# Appendix A. Effective range of a van der Waals tail in a hard-wall model

## A.1 Conventions and model

Two structureless atoms of reduced mass $\mu$ collide in the s wave at energy $E=\hbar^2k^2/2\mu$, with $k>0$. Their interaction $V(r)$ is real, local, bounded below and independent of energy. Beyond a radius $R$ it equals $-C_6/r^6$ with $C_6>0$, and the region $r<R$ is called the core. The tail defines two lengths,

$$
\beta=\left(\frac{2\mu C_6}{\hbar^2}\right)^{1/4},\qquad \bar a=\frac{2\pi}{\Gamma(1/4)^2}\,\beta , \tag{A1}
$$

whose ratio $\bar a/\beta$ is 0.4780. The reduced radial function $u_k(r)$ vanishes at the origin and obeys

$$
u_k''+\left(k^2+\frac{\beta^4}{r^6}\right)u_k=0,\qquad r>R , \tag{A2}
$$

where a prime means $d/dr$. The phase shift $\delta$ is defined by $u_k\propto\sin(kr+\delta)$ at large $r$. The scattering length $a$ and the effective range $r_0$ are defined by

$$
k\cot\delta=-\frac1a+\frac12 r_0k^2+o(k^2). \tag{A3}
$$

We take $a$ finite and nonzero unless stated otherwise.

The general statement has two parts. First, for a core that is small and holds little of the wave function, in the sense fixed in Section A.4, $r_0$ approaches

$$
r_{\mathrm{vdW}}=\frac{\Gamma(1/4)^4}{6\pi^2}\,\bar a\,B=\frac{2\beta^2}{3\bar a}\,B,\qquad B=1-\frac{2\bar a}{a}+\frac{2\bar a^2}{a^2}. \tag{A4}
$$

The two forms agree by Eq. (A1), and the prefactor $\Gamma(1/4)^4/6\pi^2$ is 2.918. Since $B=(1-\bar a/a)^2+(\bar a/a)^2\ge 1/2$, the length $r_{\mathrm{vdW}}$ is positive. Second, the next term of Eq. (A3) is of order $k^3$.

Equation (A4) contains two independent lengths, $\beta$ and $a$, so a model of it needs one parameter besides $C_6$. A hard wall supplies that parameter:

$$
V(r)=\begin{cases}+\infty, & r<r_c,\\[2pt] -C_6/r^6, & r>r_c.\end{cases} \tag{A5}
$$

In this model $R=r_c$, and $u_k=0$ for $r\le r_c$. At zero energy its wave function is a combination of two basis functions, which we construct next.

## A.2 Zero-energy solution and scattering length

At $k=0$ the substitution

$$
x=\frac{\beta^2}{2r^2},\qquad u=\sqrt r\,Z(x)
$$

turns Eq. (A2) into Bessel's equation of order $1/4$ for $Z$. Large $r$ corresponds to small $x$, where $J_\nu(x)\simeq(x/2)^\nu/\Gamma(1+\nu)$. We normalise the two solutions by their behaviour there:

$$
\begin{aligned}
f(r)&=\Gamma(5/4)\sqrt{2r/\beta}\;J_{1/4}(x)=1-\frac{\beta^4}{20r^4}+O(r^{-8}),\\
g(r)&=\Gamma(3/4)\sqrt{\beta r/2}\;J_{-1/4}(x)=r-\frac{\beta^4}{12r^3}+O(r^{-7}).
\end{aligned} \tag{A6}
$$

Their Wronskian is constant, and its value at infinity gives $fg'-f'g=1$. The solution that tends to $1-r/a$ is

$$
\tilde u_0(r)=f(r)-\frac{g(r)}{a}. \tag{A7}
$$

The tilde marks this function as defined for all $r>0$ by the tail alone. The physical zero-energy function $u_0$ equals $\tilde u_0$ for $r\ge R$.

The wall requires $\tilde u_0(r_c)=0$, so $a=g(r_c)/f(r_c)$. The reflection formula $\Gamma(1/4)\Gamma(3/4)=\pi\sqrt2$ gives $\beta\,\Gamma(3/4)/2\Gamma(5/4)=\sqrt2\,\bar a$. With $x_c=\beta^2/2r_c^2$ the scattering length of the model is therefore

$$
a=\sqrt2\,\bar a\,\frac{J_{-1/4}(x_c)}{J_{1/4}(x_c)}. \tag{A8}
$$

To separate the oscillation in $x_c$ from the smooth dependence, introduce the modulus $M(x)>0$ and the continuous phase $\theta(x)$ of the Bessel functions:

$$
J_{1/4}=M\cos\theta,\qquad Y_{1/4}=M\sin\theta,\qquad J_{-1/4}=M\cos\!\left(\theta+\frac\pi4\right). \tag{A9}
$$

The third relation follows from $J_{-1/4}=(J_{1/4}-Y_{1/4})/\sqrt2$, and the branch is fixed by $\theta\to-\pi/2$ as $x\to0$. The Wronskian of $J_{1/4}$ and $Y_{1/4}$ is $2/\pi x$, which gives the slope of the phase:

$$
D(x)\equiv\frac{d\theta}{dx}=\frac{2}{\pi x\,[J_{1/4}(x)^2+Y_{1/4}(x)^2]}. \tag{A10}
$$

By Nicholson's formula, for real orders of magnitude below $1/2$ the product $xM^2$ increases with $x$ towards $2/\pi$. Hence $D>1$. Hankel's large-argument expansion gives

$$
\theta=x-\frac{3\pi}{8}-\frac{3}{32x}+O(x^{-3}),\qquad D=1+\frac{3}{32x^2}+O(x^{-4}). \tag{A11}
$$

In terms of the phase, Eq. (A8) reads $a=\bar a\,[1-\tan\theta(x_c)]$. Because $\theta$ rises monotonically and without bound, a prescribed $a$ is produced by an infinite sequence of walls,

$$
\theta(x_c)=\theta_a+N\pi,\qquad \theta_a=\arctan\!\left(1-\frac{a}{\bar a}\right),\qquad N=0,1,2,\dots \tag{A12}
$$

with $|\theta_a|<\pi/2$. Outside the $N$th wall, $u_0$ vanishes at the points where $\theta=\theta_a+j\pi$ with $0\le j<N$. By Sturm's oscillation theorem, $N$ is then the number of s-wave bound states. Raising $N$ at fixed $a$ and $\beta$ moves the wall inward and changes the core while leaving Eq. (A4) unchanged.

## A.3 Bethe's integral in closed form

Normalise $u_k$ so that at large $r$ it tends to the free wave $v_k=\sin(kr+\delta)/\sin\delta$, whose zero-energy limit is $v_0=1-r/a$. The radial equation gives

$$
(u_k'u_0-u_ku_0')'=-k^2u_ku_0 ,
$$

and the same relation holds for $v_k$ and $v_0$. Integrate the difference of the two relations from the origin to infinity. The boundary terms cancel at infinity. At the origin the functions $u$ vanish, while $v_k=v_0=1$, $v_k'=k\cot\delta$ and $v_0'=-1/a$. The result is Bethe's identity,

$$
k\cot\delta+\frac1a=k^2\int_0^\infty(v_kv_0-u_ku_0)\,dr .
$$

For small $k$, the function $v_k$ is bounded at large $r$ by a constant times $r$. Two integrations of the tail term in Eq. (A2) then bound $u_k-v_k$ by a constant times $r^{-3}$. The integrand is thus bounded by a constant times $r^{-2}$, uniformly in $k$, and dominated convergence gives

$$
r_0=2\int_0^\infty(v_0^2-u_0^2)\,dr . \tag{A13}
$$

The square of a zero-energy solution has an antiderivative that is quadratic in $u$ and $u'$. Define

$$
Q(r)=\left(r+\frac{\beta^4}{3r^3}\right)u^2-r^2uu'+\frac{r^3}{3}\,u'^2 . \tag{A14}
$$

Differentiation gives

$$
Q'=u^2+\left(u''+\frac{\beta^4}{r^6}\,u\right)\left(\frac23r^3u'-r^2u\right).
$$

From here on $Q$ is evaluated with $u=\tilde u_0$. The first bracket then vanishes, and $Q'=\tilde u_0^2$. Inserting the expansions (A6) yields

$$
Q(r)=r-\frac{r^2}{a}+\frac{r^3}{3a^2}+O(r^{-1})=\int_0^r v_0^2\,dr'+O(r^{-1}).
$$

The growing terms at the upper limit of Eq. (A13) therefore cancel. For any core,

$$
r_0=2Q(R)-2\int_0^Ru_0^2\,dr . \tag{A15}
$$

For the hard wall the integral is zero, and so are the first two terms of $Q(r_c)$, because $\tilde u_0(r_c)=0$. The Wronskian of $f$ and $g$, together with $a=g(r_c)/f(r_c)$, gives the slope at the wall as $\tilde u_0'(r_c)=-1/g(r_c)$. The effective range of the model is

$$
r_0=\frac23\,r_c^3\,\tilde u_0'(r_c)^2=\frac{2r_c^3}{3g(r_c)^2}=\frac{2\beta}{3\,\Gamma(3/4)^2\,x_c\,J_{-1/4}(x_c)^2}. \tag{A16}
$$

If the tail is switched off at fixed $r_c$, then $f\to1$ and $g\to r$. Equations (A8) and (A16) reduce to $a=r_c$ and $r_0=2r_c/3$, the values for a hard sphere.

It remains to eliminate the wall position in favour of $a$. By Eqs. (A9) and (A10),

$$
x_cJ_{-1/4}(x_c)^2=\frac{2}{\pi D(x_c)}\cos^2\!\left(\theta_a+\frac\pi4\right).
$$

With $\tan\theta_a=1-a/\bar a$, the angular factor becomes

$$
\frac{1}{\cos^2(\theta_a+\pi/4)}=\frac{2(1+\tan^2\theta_a)}{(1-\tan\theta_a)^2}=2B .
$$

The reflection formula gives $\pi\beta/3\Gamma(3/4)^2=\beta^2/3\bar a$. Equation (A16) therefore factorises:

$$
\boxed{\,r_0=D(x_c)\,\frac{\Gamma(1/4)^4}{6\pi^2}\,\bar a\left(1-\frac{2\bar a}{a}+\frac{2\bar a^2}{a^2}\right)=D(x_c)\,r_{\mathrm{vdW}}\,} \tag{A17}
$$

This relation holds for every wall position at which $a$ is finite and nonzero. At given $a$ and $\beta$, the wall enters through the single factor $D(x_c)$. Equation (A11) and $x_c=\beta^2/2r_c^2$ give

$$
\frac{r_0}{r_{\mathrm{vdW}}}=1+\frac38\left(\frac{r_c}{\beta}\right)^4+O\!\left(\frac{r_c^8}{\beta^8}\right). \tag{A18}
$$

Along the sequence (A12), $r_0$ thus decreases to $r_{\mathrm{vdW}}$ from above, with a relative excess that falls as $N^{-2}$ at large $N$.

## A.4 Comparison with a general core

For an arbitrary core, $\tilde u_0$ is still fixed by $a$ and $\beta$. Equations (A6), (A7) and (A9) give

$$
\tilde u_0=\Gamma(5/4)\sqrt{2r/\beta}\;M\left[\left(1-\frac{\bar a}{a}\right)\cos\theta+\frac{\bar a}{a}\sin\theta\right].
$$

The bracket is a sinusoid in $\theta$ that vanishes at $\theta_a$ and has squared amplitude $B$. The polynomial in Eq. (A4) therefore measures the intensity of the zero-energy wave deep in the tail, for unit intercept of its asymptote. Replacing $M^2$ by $2/\pi xD$ gives

$$
\tilde u_0^2=\frac32\,r_{\mathrm{vdW}}\,\frac{r^3}{\beta^4}\,\frac{\sin^2(\theta-\theta_a)}{D}. \tag{A19}
$$

Now let $r\to0$ in Eq. (A14), using $D\to1$ and $dx/dr=-\beta^2/r^3$. The terms $r\tilde u_0^2$ and $r^2\tilde u_0\tilde u_0'$ vanish. The other two approach $\tfrac12r_{\mathrm{vdW}}\sin^2(\theta-\theta_a)$ and $\tfrac12r_{\mathrm{vdW}}\cos^2(\theta-\theta_a)$, so $2Q(0^+)=r_{\mathrm{vdW}}$. Since $Q'=\tilde u_0^2$, this means

$$
r_{\mathrm{vdW}}=2\int_0^\infty(v_0^2-\tilde u_0^2)\,dr .
$$

Equation (A4) is thus Bethe's integral with the Bessel solution continued to the origin. Subtracting it from Eq. (A13) leaves an integral over the core:

$$
r_0-r_{\mathrm{vdW}}=2\int_0^R(\tilde u_0^2-u_0^2)\,dr . \tag{A20}
$$

Because $D>1$, Eq. (A19) bounds $\tilde u_0^2$ by $\tfrac32r_{\mathrm{vdW}}r^3/\beta^4$. Define the weight of the physical wave function in the core as

$$
w=\frac{2}{r_{\mathrm{vdW}}}\int_0^Ru_0^2\,dr\ \ge 0 .
$$

Equation (A20) then gives

$$
-w\ \le\ \frac{r_0}{r_{\mathrm{vdW}}}-1\ \le\ \frac34\left(\frac R\beta\right)^4-w . \tag{A21}
$$

The general statement follows: $r_0/r_{\mathrm{vdW}}\to1$ for any family of cores with $R/\beta\to0$ and $w\to0$, whatever their shape. The hard wall is the case $w=0$. Its leading correction in Eq. (A18) is half the upper bound, because $\sin^2(\theta-\theta_a)$ averages to $1/2$ in the integral of Eq. (A19).

## A.5 The cubic term

The next order follows from a phase function. For $r\ge R$ define

$$
A(r,k)=\frac{u_k'\,\sin(kr)/k-u_k\cos kr}{u_k'\cos kr+k\,u_k\sin kr}.
$$

Its limit at large $r$ is the energy-dependent scattering length $A(k)=-\tan\delta/k$, with $A(0)=a$. Differentiating and using Eq. (A2) gives

$$
\frac{\partial A}{\partial r}=-\frac{\beta^4}{r^6}\left(\frac{\sin kr}{k}-A\cos kr\right)^2 . \tag{A22}
$$

Since $a$ is finite, there is a fixed radius $R_1\ge R$ beyond which $A(r,k)$ stays bounded for small $k$. The value $A(R_1,k)$ is analytic in $k^2$ near zero, because it is built from the regular solution on a finite interval. Integration of Eq. (A22) gives

$$
A(k)=A(R_1,k)-\beta^4\int_{R_1}^\infty\left[\frac{\sin^2kr}{k^2}-A\,\frac{\sin2kr}{k}+A^2\cos^2kr\right]\frac{dr}{r^6}. \tag{A23}
$$

The first term in the bracket contains no information about the core. Put $\rho=kr$ and $h(\rho)=\sin^2\rho-\rho^2+\rho^4/3$, a function that starts as $2\rho^6/45$. Then

$$
\int_{R_1}^\infty\frac{\sin^2kr}{k^2r^6}\,dr=\frac{1}{3R_1^3}-\frac{k^2}{3R_1}+k^3\int_{kR_1}^\infty\frac{h(\rho)}{\rho^6}\,d\rho .
$$

Moving the last lower limit to zero changes the right side by $O(k^4)$. The fifth derivative of $h$ is $16\sin2\rho$. Five integrations by parts, whose boundary terms all vanish, give

$$
\int_0^\infty\frac{h(\rho)}{\rho^6}\,d\rho=\frac{16}{5!}\int_0^\infty\frac{\sin2\rho}{\rho}\,d\rho=\frac{\pi}{15}. \tag{A24}
$$

For the other two terms write $A(r,k)=A_0(r)+k^2A_1(r)+\epsilon(r,k)$, where $A_0$ and $A_1$ are bounded, and first set $\epsilon$ aside. After its $k^0$ and $k^2$ parts are removed, the second integrand of Eq. (A23) is $O(k^4/r)$ for $kr<1$ and $O(k^2/r^3)$ for $kr>1$. It contributes $O(k^4\ln k)$. The third integrand falls faster by one power of $r$ and contributes $O(k^4)$. The remainder $\epsilon$, driven by $h$, is $O(k^4r)$ for $kr<1$ and $O(k^3)$ for $kr>1$. It re-enters the integral with a factor of order $r^{-5}$ and adds $O(k^4)$.

Equation (A24) therefore supplies the whole cubic term:

$$
A(k)=a+bk^2-\frac{\pi}{15}\beta^4k^3+O(k^4\ln k). \tag{A25}
$$

Inverting through $k\cot\delta=-1/A(k)$ and comparing with Eq. (A3) identifies $b=a^2r_0/2$ and gives

$$
\boxed{\,k\cot\delta=-\frac1a+\frac12r_0k^2-\frac{\pi\beta^4}{15a^2}\,k^3+O(k^4\ln k)\,} \tag{A26}
$$

The cubic coefficient depends on $\beta$ and $a$ alone. Its derivation used neither $R\ll\beta$ nor $w\ll1$, so it is the same for every wall in the sequence (A12) and for every other core with that scattering length.

The cubic term is proportional to $E^{3/2}$ and is not analytic in the energy at threshold. A shape parameter $P$, defined by a term $-Pr_0^3k^4$ following the effective-range term, would require a finite limit of

$$
\frac{1}{k^4}\left(k\cot\delta+\frac1a-\frac12r_0k^2\right).
$$

By Eq. (A26) this quantity diverges as $-\pi\beta^4/(15a^2k)$, so no shape parameter exists. If the tail is set to zero beyond a radius $L$, the integral in Eq. (A23) ends at $L$ and $A(k)$ becomes analytic in $k^2$. The leading term of $h$ then gives it the $k^4$ coefficient $-2\beta^4L/45+O(\ln L)$, which has no limit as $L\to\infty$.

## A.6 Numbers for a pair with a small negative scattering length

Take two atoms of mass 88 amu each, the mass number of strontium-88, so that $\mu$ is half that mass. Assume $C_6$ = 3000 $E_ha_0^6$ and $a$ = −2 $a_0$, where $E_h$ is the hartree and $a_0$ the Bohr radius. Both are parameters of the model, and the numbers below belong to the model and not to strontium.

Equation (A1) gives $\beta$ = 148.1 $a_0$ and $\bar a$ = 70.80 $a_0$. The energy scale $\hbar^2/2\mu\beta^2$, divided by Boltzmann's constant $k_B$, is 8.97 × 10⁻⁵ K. Equation (A4) gives $B$ = 2578 and $r_{\mathrm{vdW}}$ = 5.3252 × 10⁵ $a_0$.

The table lists five walls with the assumed numbers $N$ = 0, 1, 5, 20 and 60 of bound states. For each, $x_c$ is the root of Eq. (A8) on the branch (A12), and $r_0$ comes from Eq. (A16). The fifth column is the relative excess $r_0/r_{\mathrm{vdW}}-1=D(x_c)-1$ from Eq. (A10). The last column is its leading term in Eq. (A18).

| $N$ | $x_c$ | $r_c/a_0$ | $r_0/a_0$ | $D(x_c)-1$ | $\tfrac38(r_c/\beta)^4$ |
|---|---|---|---|---|---|
| 0 | 2.020 | 73.7 | 5.4226 × 10⁵ | 0.0183 | 0.0230 |
| 1 | 5.137 | 46.2 | 5.3432 × 10⁵ | 0.00338 | 0.00355 |
| 5 | 17.69 | 24.9 | 5.3268 × 10⁵ | 2.98 × 10⁻⁴ | 3.00 × 10⁻⁴ |
| 20 | 64.81 | 13.0 | 5.3253 × 10⁵ | 2.23 × 10⁻⁵ | 2.23 × 10⁻⁵ |
| 60 | 190.5 | 7.59 | 5.3252 × 10⁵ | 2.58 × 10⁻⁶ | 2.58 × 10⁻⁶ |

In every row the excess is positive and below twice the last column, as Eq. (A21) requires. The wall without a bound state has an effective range 1.8 percent above $r_{\mathrm{vdW}}$.

The effective range is large compared with the range of the tail: $r_{\mathrm{vdW}}/\beta$ is 3600. This comes from the factor $1/a^2$ in the relation $r_0=2b/a^2$. The coefficient of $k^2$ in $A(k)$ is, by Eq. (A17),

$$
b=D(x_c)\,\frac{\beta^2}{3\bar a}\left[\bar a^2+(a-\bar a)^2\right]. \tag{A27}
$$

It tends to $\tfrac23D(x_c)\,\bar a\beta^2$ as $a\to0$, where $r_0$ diverges. The derivation of Eq. (A25) involves no division by $a$, so that expansion holds at $a=0$ as well. For the wall with $N$ = 60, used from here on, $b/\beta^3$ is 0.3278.

With $a<0$ and $b>0$, the first two terms of Eq. (A25) cancel at

$$
k_2=\sqrt{-a/b}.
$$

This gives $k_2\beta$ = 0.203, or $E/k_B$ = 3.70 × 10⁻⁶ K. The inversion that leads to Eq. (A26) expands in $bk^2/a$ and thus requires $k\ll k_2$. It generates a term $-b^2k^4/a^3$, which equals the cubic term in magnitude at $k=\pi\beta^4|a|/15b^2$, here at $k\beta$ = 0.0263. The two-term form $-1/a+r_0k^2/2$ is positive and finite at every $k$, so it describes no zero of $A$. At $k_2$ it gives $A=a/2$, whereas the three terms of Eq. (A25) give −0.259 $a_0$.

With the cubic term kept, the zero of $A$ moves to the smallest positive root $k_3$ of

$$
a+bk^2-\frac{\pi}{15}\beta^4k^3=0 .
$$

This root is $k_3\beta$ = 0.219, which is 7.8 percent above $k_2$ and corresponds to $E/k_B$ = 4.30 × 10⁻⁶ K. Equation (A2), solved numerically at finite $k$ for the same wall, gives an $A(k)$ that passes through zero within one percent of $k_3$. At that zero $k\cot\delta$ has a pole, and the s-wave cross section of the model, proportional to $\sin^2\delta/k^2=A^2/(1+k^2A^2)$, vanishes.

The full $A(k)$ crosses zero close to $k_3$, as the three terms of Eq. (A25) predict, whereas $a+bk^2$ rises too fast and crosses already at $k_2$. The figure shows these curves against $k\beta$ for the wall with $N$ = 60 and $a$ = −2 $a_0$. The fourth curve, obtained from the two-term form of $k\cot\delta$, agrees with the others only for $k\ll k_2$ and stays negative throughout.

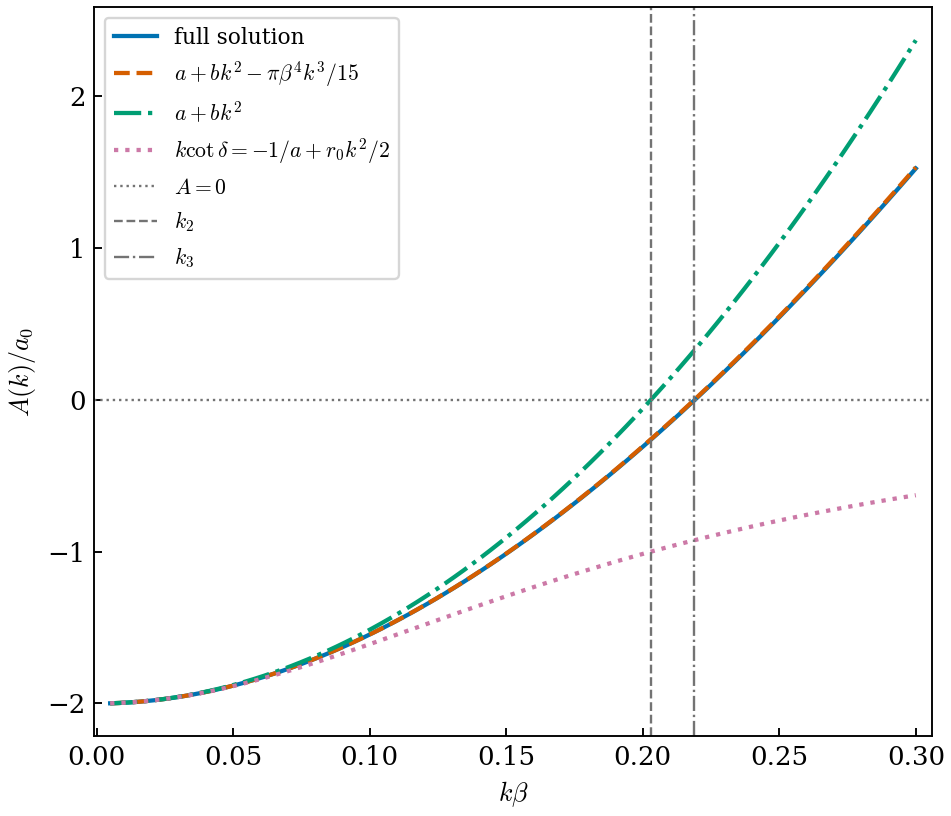

